Bifluoride suppression in HF–methanol baths for etching Al₂O₃ over oxide

An HF bath contains neutral HF and the bifluoride ion HF₂⁻. Replacing part of the water by methanol lowers the permittivity of the model liquid treated here. This raises the electrostatic free energy of ions and shifts the equilibrium back toward neutral HF. The derivation below finds the size of this shift from the Born model and carries it through to the selectivity of etching an Al₂O₃ film on silicon oxide.

1. Conventions and premises

Square brackets denote a concentration divided by c° = 1 mol/L, so [HF], [H⁺] and [HF₂⁻] are pure numbers. [HF] is free, undissociated HF. The elementary charge is e, the vacuum permittivity ε₀, the Boltzmann constant kB and the temperature T. The relative permittivity of the mixed solvent is ε. The index w marks the water-based reference bath, with relative permittivity εw. Energies are per ion, and SI units apply.

The premises are:

(a) The reaction 2HF = H⁺ + HF₂⁻ is at equilibrium.
(b) The solutes are ideal, so the chemical potential of species i is μi = μi° + kB T ln[i].
(c) H⁺, meaning the solvated proton, and HF₂⁻ are spheres of radii rp and rm. The radii are the same in both liquids.
(d) Each liquid is a linear dielectric with uniform permittivity from the ion surface outward.
(e) Apart from the electrostatic energy of the ions, standard chemical potentials are the same in both liquids. This includes μ° of neutral HF.
(f) HF₂⁻ is the main anion, so charge neutrality reads [H⁺] = [HF₂⁻].
(g) Free HF has the same concentration in both liquids.

2. Electrostatic energy of one ion

Put a charge q on a sphere of radius r in a liquid of relative permittivity ε. By Gauss's law, the field at distance s > r from the centre is

E(s) = q/(4π ε₀ ε s²).

Integrating from r to infinity gives the potential at the surface, relative to zero at infinity:

φ(r) = q/(4π ε₀ ε r).

Now charge the sphere reversibly from zero to ±e. Adding dq costs the work φ dq, so the total is

W = ∫ q dq/(4π ε₀ ε r) = e²/(8π ε₀ ε r).

The sign of the charge drops out because the charge enters squared.

The energy stored in the field gives the same result. The energy density is ε₀ε E²/2, and a shell of thickness ds has volume 4πs² ds. Hence

W = ∫ (ε₀ε/2) [e/(4π ε₀ ε s²)]² 4πs² ds, from s = r to infinity
= [e²/(8π ε₀ ε)] ∫ ds/s²
= e²/(8π ε₀ ε r).

Any field energy inside the sphere is independent of the surrounding liquid and cancels when two liquids are compared. At constant temperature and pressure, the reversible charging work is a Gibbs energy. It therefore adds directly to the standard chemical potential of the ion.

3. Change of the equilibrium constant

At equilibrium the chemical potentials satisfy

μ(H⁺) + μ(HF₂⁻) = 2 μ(HF).

Inserting premise (b) and collecting the logarithms gives

[H⁺][HF₂⁻]/[HF]² = K, with K = exp(−ΔG°/(kB T)),

where ΔG° = μ°(H⁺) + μ°(HF₂⁻) − 2μ°(HF).

Compare ΔG° in the mixed solvent with its value in the reference bath. By premise (e), the contributions other than the two Born energies cancel. What remains is

ΔG° − ΔG°w = [e²/(8π ε₀)] (1/rp + 1/rm) (1/ε − 1/εw).

Both reciprocal radii carry a plus sign because the reaction creates two ions from neutral molecules. The ratio of equilibrium constants follows:

ln(K/Kw) = −[e²/(8π ε₀ kB T)] (1/rp + 1/rm) (1/ε − 1/εw).

4. From the equilibrium constant to the bifluoride concentration

Charge neutrality turns the mass-action law into

[HF₂⁻]² = K [HF]².

Concentrations are positive, so

[HF₂⁻] = κ [HF], with κ = √K.

At the same free HF concentration, the bifluoride ratio is therefore √(K/Kw). The square root halves the logarithm. Writing η for the suppression factor,

η = [HF₂⁻]/[HF₂⁻]w,

the result is

ln η = −[e²/(16π ε₀ kB T)] (1/rp + 1/rm) (1/ε − 1/εw).

For ε < εw the last bracket is positive and ln η is negative, so bifluoride is suppressed. The factor 16π combines the 8π of the Born energy with the factor 1/2 from charge neutrality.

A compact form uses the length

ℓ = e²/(4π ε₀ kB T).

Then

ln η = −(ℓ/4) (1/rp + 1/rm) (1/ε − 1/εw).

5. What the neutrality and concentration premises do

Three changes of the bath conditions show where each premise enters.

Fixed acidity. Suppose an added strong acid holds [H⁺] at the same value in both liquids, with its anion supplying the remaining negative charge. Mass action then gives [HF₂⁻] = K[HF]²/[H⁺]. At fixed [HF] and [H⁺] the bifluoride ratio is K/Kw = η². The logarithm is twice that of the bath without added acid.

Free fluoride. Let ρ = [F⁻]/[HF₂⁻]. Neutrality becomes [H⁺] = (1 + ρ)[HF₂⁻], and mass action gives

[HF₂⁻] = κ [HF]/√(1 + ρ).

The logarithm of the bifluoride ratio is then

ln η − (1/2) ln[(1 + ρ)/(1 + ρw)].

The extra term vanishes when ρ and ρw both tend to zero, which is premise (f). If Ka is the equilibrium constant of F⁻ + HF = HF₂⁻, then ρ = 1/(Ka[HF]). Premise (f) thus requires Ka[HF] to be much larger than 1 in both liquids.

Fixed total HF. A bath may be specified by its total fluorine content C, again divided by c°. With HF and HF₂⁻ as the fluorine-bearing species,

C = [HF] + 2[HF₂⁻] = (1 + 2κ)[HF].

Hence [HF₂⁻] = κC/(1 + 2κ). Since κ = ηκw, the ratio at fixed C is

η (1 + 2κw)/(1 + 2ηκw).

For η < 1 the fraction multiplying η exceeds 1. Suppression at fixed total HF is therefore weaker than at fixed free HF: the equilibrium shift returns some fluorine to the free HF pool.

6. Dependence on methanol content

To relate permittivity to composition, take a linear mixing rule as a further model premise:

ε = εw − φ(εw − εm).

Here φ is the methanol volume fraction, between 0 and 1, and εm < εw is the relative permittivity assigned to the methanol component. The derivative of the permittivity bracket is

d(1/ε − 1/εw)/dφ = (εw − εm)/ε².

Because ε falls as φ rises, this derivative grows with φ. Equal additions to the methanol fraction therefore produce successively larger steps in −ln η.

The result can also be inverted. For a required suppression factor η, the permittivity must satisfy

1/ε = 1/εw + 4 ln(1/η)/[ℓ(1/rp + 1/rm)],

and the corresponding methanol fraction is φ = (εw − ε)/(εw − εm). A solution within the model requires this fraction to lie between 0 and 1.

7. Consequence for Al₂O₃ over oxide

Selectivity needs a rate law in addition to the equilibrium. Assume that neutral HF and bifluoride attack each film in parallel, with first-order rates:

R(Al₂O₃) = a₁[HF] + b₁[HF₂⁻]
R(oxide) = a₂[HF] + b₂[HF₂⁻].

The four positive coefficients have the unit of an etch rate because the concentrations are pure numbers. Take them to be the same in both liquids. Substituting [HF₂⁻] = κ[HF] gives

R(Al₂O₃) = [HF](a₁ + b₁κ)
R(oxide) = [HF](a₂ + b₂κ).

The common factor [HF] cancels in the selectivity:

S = R(Al₂O₃)/R(oxide) = (a₁ + b₁κ)/(a₂ + b₂κ).

In this model, the selectivity at a given κ is independent of the HF concentration. It therefore has the same value whether free HF or total HF is fixed.

Differentiation shows the direction of the change:

dS/dκ = (a₂b₁ − a₁b₂)/(a₂ + b₂κ)².

Lowering κ raises S when a₁b₂ > a₂b₁. This is equivalent to b₂/a₂ > b₁/a₁: the oxide must depend more strongly on bifluoride, relative to neutral HF, than Al₂O₃ does. As κ tends to zero, S tends to a₁/a₂. Under the stated inequality this value is an upper bound, which further suppression approaches but does not exceed.

The selectivity also sets the oxide loss during over-etch. Let an Al₂O₃ film of uniform thickness d clear at time d/R(Al₂O₃), and let etching continue for an extra fraction g of that time. The exposed oxide loses

R(oxide) × g d/R(Al₂O₃) = g d/S.

8. Numerical illustration: an Al₂O₃ film on oxide

Consider a model stack with 10 nm of Al₂O₃ on silicon oxide at 298 K. The free HF concentration is 0.5 mol/L in both baths, and the mixed bath has a methanol volume fraction of 0.6. The over-etch fraction is g = 0.5.

The liquid is described by assumed parameters: εw = 80, εm = 30, rp = 0.3 nm, rm = 0.2 nm and Kw = 0.0025. The dissolved species derived from HF are H⁺, HF₂⁻ and neutral HF, so ρ = 0.

The etch coefficients are also assumed: a₁ = 0.1 nm/s, b₁ = 0.1 nm/s, a₂ = 0.002 nm/s and b₂ = 0.4 nm/s. All results below belong to this model.

Step 1: permittivity. The mixing rule gives ε = 50. The difference of reciprocal permittivities is 1/ε − 1/εw = 0.00750.

Step 2: suppression. At the stated temperature ℓ = 56.1 nm, and the sum of reciprocal radii is 8.33 nm⁻¹. Therefore

ln η = −0.876, and η = 0.416.

Step 3: concentrations. In the reference bath κw = 0.0500, so the bifluoride concentration is 0.0250 mol/L. In the mixed bath κ = 0.0208, and the concentration falls to 0.0104 mol/L. If total HF were fixed instead, the bifluoride ratio would be 0.440, which is closer to 1 than η.

Step 4: rates and selectivity.

Reference bath:
R(Al₂O₃) = 0.0525 nm/s
R(oxide) = 0.0110 nm/s
S = 4.77
Clearing time = 190 s
Oxide loss in over-etch = 1.05 nm

Mixed bath:
R(Al₂O₃) = 0.0510 nm/s
R(oxide) = 0.00516 nm/s
S = 9.88
Clearing time = 196 s
Oxide loss in over-etch = 0.506 nm

The selectivity rises by a factor of 2.07, and the oxide loss falls by the same factor. The Al₂O₃ rate also falls, because its assumed rate law contains a bifluoride term, but by a smaller factor than the oxide rate. The upper bound of the selectivity for these coefficients is a₁/a₂ = 50.

The plot below shows the selectivity S against the methanol volume fraction φ at 298 K, with the assumed permittivities, radii, Kw and etch coefficients held fixed. The curve steepens as methanol is added, so equal additions gain more selectivity at high φ than at low φ. Even at φ = 1 it stays well below the upper bound a₁/a₂, because some bifluoride remains.

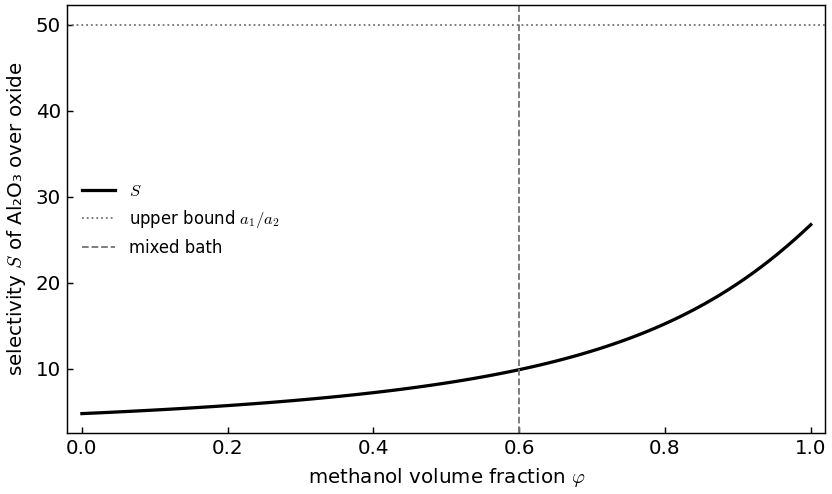

Step 5: composition for a chosen suppression. If the bifluoride ratio at fixed free HF is to be η = 0.25, the inverted result requires ε = 41.0. The mixing rule then gives a methanol volume fraction of 0.779, which lies within the allowed range of the model.